# Wall condition and radical density: limits and scaling

## The balance

**Student:** Two chambers have the same dimensions, pumping and radical production. Why should their radical densities differ?

**Lecturer:** Their walls can differ. Take a volume $V$ with wall area $A$ and a uniform, steady density $n$. Radicals are produced at a rate $G$ per volume, independent of $n$ and of the wall, and pumped away at a rate $k_p n$. A radical striking the wall is lost with a probability $s$, independent of $n$, with $0<s\le1$. Writing the wall loss as $k_w n$, we have

$$n=\frac{G}{k_p+k_w}.$$

**Student:** The thermal flux is $nv/4$, with mean speed $v=\sqrt{8k_BT/\pi m}$ for mass $m$ and temperature $T$. Isn't $k_w$ just $s(A/V)(v/4)$?

**Lecturer:** That flux assumes isotropy, but an absorbing wall returns fewer atoms than it receives. As our closure for all $s$, take the Maxwellian multiplied by $1+muc_x/k_BT$, where $c_x$ is the velocity toward the wall and $u$ is its mean. Integrating over each half of velocity space gives the incident and returning fluxes

$$\Gamma_\pm=\frac{nv}{4}\pm\frac{\Gamma}{2},\qquad \Gamma=nu.$$

The net flux must satisfy $\Gamma=s\Gamma_+$. Solving for $\Gamma$ and setting $k_wnV=\Gamma A$ gives

$$k_w=k_0w,\qquad k_0=\frac{A}{V}\,\frac{v}{4},\qquad w=\frac{s}{1-s/2}.$$

Since $w=s+s^2/2+\dots$, your expression is the first term.

## Two dimensionless groups

**Student:** I still have to vary size, temperature, mass, pumping and production separately.

**Lecturer:** The balance is linear in $G$, so the natural unknown is $nk_p/G$. Besides $s$, we have the rate $k_p$, the speed $v$ and the length $L=V/A$, which form one independent dimensionless group:

$$P=\frac{k_p}{k_0}=\frac{4k_pL}{v},\qquad \frac{nk_p}{G}=\frac{P}{P+w}.$$

At fixed $k_p$, $P$ scales as $L\sqrt{m/T}$. At fixed pumping speed $k_pV$ and fixed shape, it scales as $L^{-2}\sqrt{m/T}$.

Now define the sensitivity $\sigma=-d\ln n/d\ln s$. Because $d\ln w/d\ln s=1/(1-s/2)=1+w/2$, the chain rule gives

$$\boxed{\frac{d\ln n}{d\ln s}=-\frac{k_w}{k_w+k_p}\,\frac{1}{1-s/2}}$$

With $f=k_w/(k_w+k_p)$, the wall's share of the loss, this reads

$$\sigma=\frac{f}{1-s/2}=\frac{w(1+w/2)}{w+P}=\frac{s}{(1-s/2)\,[s+P(1-s/2)]}.$$

## Limits and crossovers

**Student:** Surely a wall with $s\ll1$ hardly matters.

**Lecturer:** You must also compare $s$ with $P$. When $s\ll1$ and $s\ll P$, expanding both factors in the last denominator gives

$$\sigma=\frac{s}{P}\left[1+s-\frac{s}{P}+\dots\right],$$

which is small. But when $P\ll s\ll1$, dividing numerator and denominator by $s$ gives

$$\sigma=1-\frac{P}{s}+\frac{s}{2}+\dots$$

On this plateau the density is nearly inversely proportional to $s$, although most collisions return the atom.

**Student:** Where does one regime give way to the other?

**Lecturer:** At $k_w=k_p$, that is, $w=P$. Inverting with $s=w/(1+w/2)$,

$$s_*=\frac{P}{1+P/2},\qquad \sigma(s_*)=\frac12+\frac P4.$$

**Student:** The wall cannot take more than all of the loss. Doesn't that cap $\sigma$ at one?

**Lecturer:** It caps $f$, but $k_w$ grows faster than linearly in $s$. Setting $\sigma=1$ gives $w^2=2P$, so there is a second crossover at

$$s_1=\frac{\sqrt{2P}}{1+\sqrt{P/2}}.$$

For small $P$ this is where the two plateau corrections cancel. Moreover,

$$\frac{d\sigma}{dw}=\frac{w^2/2+Pw+P}{(w+P)^2}>0,$$

so $\sigma$ is largest at $s=1$. There $w=2$ and $dw/ds=4$, giving

$$\sigma=\frac{4}{2+P}-\frac{4(2+3P)}{(2+P)^2}(1-s)+\dots$$

Within our closure the cap is therefore $4/(2+P)$, which is below two. Both crossovers lie in the allowed range of $s$ when $P\le2$. For $P>2$, pumping exceeds wall loss and $\sigma<1$ at every $s$.

**Student:** Then I will pump the sensitivity away.

**Lecturer:** Expand in $P$ at fixed $s$:

$$\sigma=\left(1+\frac w2\right)\left(1-\frac Pw+\dots\right),\qquad P\ll w,$$

$$\sigma=\left(1+\frac w2\right)\frac wP\left(1-\frac wP+\dots\right),\qquad P\gg w.$$

Weak pumping changes $\sigma$ by the small fraction $P/w$, and strong pumping reduces it as $1/P$. At fixed $s$ and $k_0$, both $\sigma$ and $n/G$ are proportional to $1/(P+w)$. Halving the sensitivity by pumping thus requires twice the production to keep the density.

## Chlorine atoms on two walls

**Student:** What does that mean for chlorine?

**Lecturer:** Take Cl atoms of mass 35.45 amu between two wide parallel walls a distance $2L$ apart, so that $V/A=L$. Assume $L$ = 5 cm, $T$ = 400 K and $k_p$ = 20 s⁻¹. Assume also $s_a$ = 0.1 for a wall representing clean alumina and $s_c$ = 0.005 for one representing a SiOCl coating. The results belong to this model, not to the materials.

We get $v$ = 489 m/s, $k_0$ = 2440 s⁻¹ and $P$ = 0.00818. The crossovers are $s_*$ = 0.00815 and $s_1$ = 0.120.

| Quantity | Clean alumina (model) | SiOCl-coated (model) |
|---|---|---|
| $k_w$ (s⁻¹) | 257 | 12.3 |
| Wall share $f$ | 0.928 | 0.380 |
| $nk_p/G$ | 0.0721 | 0.620 |
| $\sigma$ | 0.977 | 0.381 |
| $\sigma/s$ | 9.77 | 76.2 |

The coated chamber has 8.60 times the density of the clean one and lies below $s_*$. The clean chamber lies between $s_*$ and $s_1$, where the plateau expansion gives $\sigma\approx$ 0.968.

**Student:** So the coated chamber, with its smaller $\sigma$, is easier to match.

**Lecturer:** It is for equal fractional changes of $s$. For equal absolute changes the measure is $-d\ln n/ds=\sigma/s$, which tends to $1/P$ as $s\to0$. By that measure the coated chamber is 7.80 times more sensitive.

For a finite tolerance, let the density fall by a fraction $\delta$. The balance requires $w'+P=(w+P)/(1-\delta)$, so

$$w'=w+\frac{\delta}{1-\delta}(w+P),\qquad s'=\frac{w'}{1+w'/2},$$

provided $w'\le2$. A drop of 5% corresponds to a relative rise in $s$ of 5.4% for the clean wall and 14% for the coated wall.

Now expose alumina on a fraction $\theta$ of the coated wall, in patches assumed fine enough that both surfaces receive the same incident flux. Then $s'=s_c+\theta(s_a-s_c)$, and the tolerance is used up at $\theta$ = 0.73%.

## Finite diffusion

**Student:** You assumed a uniform density, but an absorbing wall depletes its neighbourhood.

**Lecturer:** Then add a constant diffusion coefficient $D$, keeping production and pumping distributed uniformly. With walls at $x=\pm L$ and the same closure applied to the density at the wall,

$$D\frac{d^2n}{dx^2}-k_pn+G=0,\qquad -D\left.\frac{dn}{dx}\right|_{L}=k_wL\,n(L).$$

A third group appears, $\phi=L\sqrt{k_p/D}$. The even solution is

$$n(x)=\frac{G}{k_p}\left[1-\frac{\cosh(\phi x/L)}{\cosh\phi+(k_p/k_w)\sinh\phi/\phi}\right].$$

Its average over the gap is $\bar n=G/(k_p+k_{\rm eff})$, with

$$\frac1{k_{\rm eff}}=\frac1{k_w}+\tau,\qquad \tau=\frac{\phi\coth\phi-1}{k_p}.$$

The transport time $\tau$ is $(L^2/3D)(1-\phi^2/15+\dots)$ for small $\phi$ and approaches $(\phi-1)/k_p$ for large $\phi$.

Define the Damköhler number $\mathrm{Da}=k_w\tau$, so that $k_{\rm eff}=k_w/(1+\mathrm{Da})$. Since $\tau$ does not depend on $s$, differentiation gives

$$\sigma_D=-\frac{d\ln\bar n}{d\ln s}=\frac{\sigma}{(1+\mathrm{Da})\,[1+(1-f)\,\mathrm{Da}]}.$$

For $\mathrm{Da}\ll1$ this is $\sigma[1-(2-f)\,\mathrm{Da}+\dots]$, so the boxed result is the kinetic limit. For large $\mathrm{Da}$ at fixed $\epsilon=k_p\tau$, substituting $f=\mathrm{Da}/(\mathrm{Da}+\epsilon)$ gives

$$\sigma_D=\frac{1+w/2}{(1+\epsilon)\,\mathrm{Da}}\left[1-\frac{1+2\epsilon}{(1+\epsilon)\,\mathrm{Da}}+\dots\right].$$

The crossover $\mathrm{Da}=1$ lies at $s_D=1/(k_0\tau+1/2)$, which is in the allowed range when $k_0\tau\ge1/2$.

**Student:** Does that overturn the comparison of the two walls?

**Lecturer:** With an assumed $D$ = 1 m²/s, we have $\phi$ = 0.224, $\tau$ = 0.831 ms and $s_D$ = 0.395, above both wall probabilities. The clean wall has $\mathrm{Da}$ = 0.214 and $\sigma_D$ = 0.793; the coated wall has $\mathrm{Da}$ = 0.0102 and $\sigma_D$ = 0.375. The density ratio becomes 7.22. Both orderings survive: the clean model chamber responds more strongly to a fractional change of $s$, and the coated one to an absolute change.

The shoulder of $\sigma$ near one, between $s_*$ and $s_1$, becomes a maximum below one once diffusion is included, as you see when $\sigma$, $\sigma_D$ and the wall share $f$ are plotted against $s$ for our chlorine example, with $P$ = 0.00818 and $D$ = 1 m²/s. Below $s_*$, where the coated wall lies, the three curves nearly coincide. Beyond $s_1$ they part widely: $f$ levels off just below one and $\sigma$ climbs to 1.99 at $s=1$, while $\sigma_D$ falls as transport to the wall increasingly limits the loss.

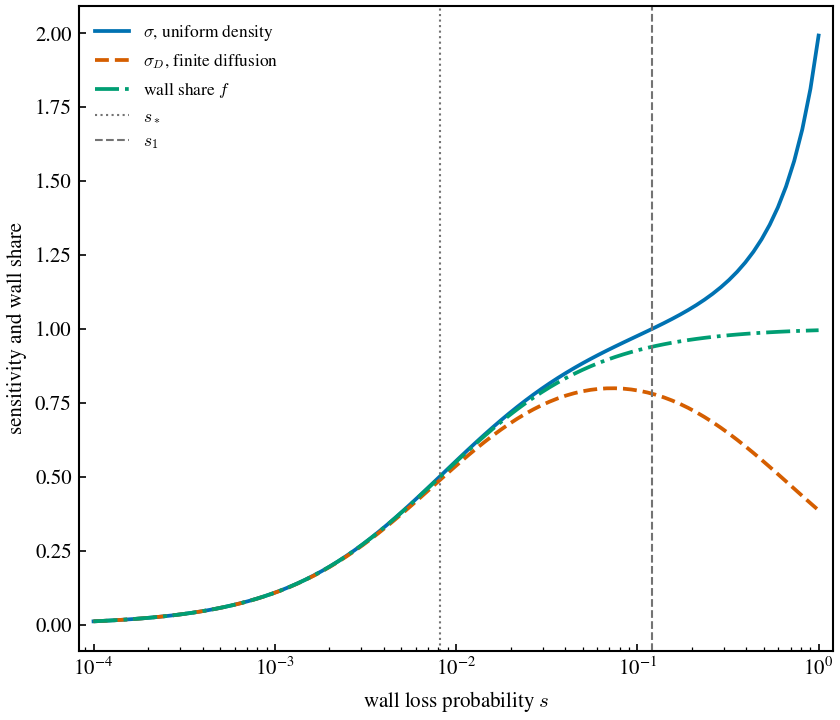

